To decide whether cooling or grading the junction buys more current, split the shortfall into two ratios at your operating bias. The curves below are calculated for independent electrons that keep their energy, in a single half-filled miniband of width $W$ with long source and drain sections. Phonons and Coulomb repulsion could change a real superlattice wire substantially, so treat the result as a guide to these two losses only.

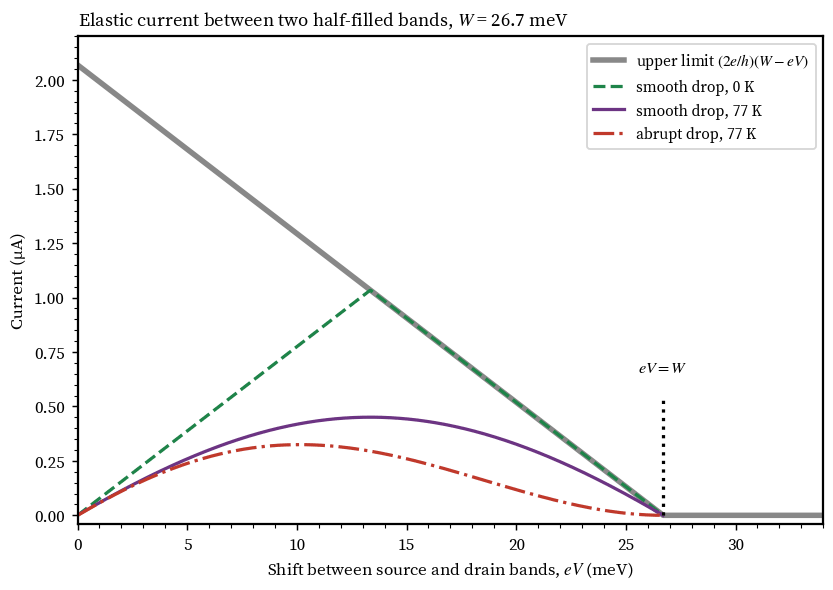

**Grey: available states.** Only energies inside both bands carry current, and that shared window has width $W-eV$. The grey line assumes perfect transmission, a full source and an empty drain.

**Green: where grey is the right reference.** From the green kink onwards, the two lines coincide. Stay on that side: there, grey is what a cold, smooth junction delivers.

**Purple: temperature.** Transmission is still perfect, so grey/purple is the gain from cooling fully. At the kink it is about $1.03/0.45\approx2.3$.

**Red: reflection.** Only the shape of the drop has changed, so purple/red is the gain from grading it. At the kink this is about $0.45/0.30=1.5$. Cool first.

Now take the same two ratios at 20 meV. The larger one has changed places, so there you should grade first. Slide back towards the kink until the ratios match, where purple is the geometric mean of grey and red. That bias is your decision boundary.

The switch has a cause at each end of the window. Near closure, it joins the bottom of the source band to the top of the drain band. Electrons are slow at both edges, and an abrupt step reflects nearly all of them. The cooling gain, meanwhile, falls towards $1/\tanh(W/4kT)\approx1.3$, with $kT=6.6$ meV at 77 K.

If your junction is abrupt and you cool it without grading, grey/purple is still a good estimate of the gain: beyond the kink, the source–drain occupation difference varies only modestly across the window.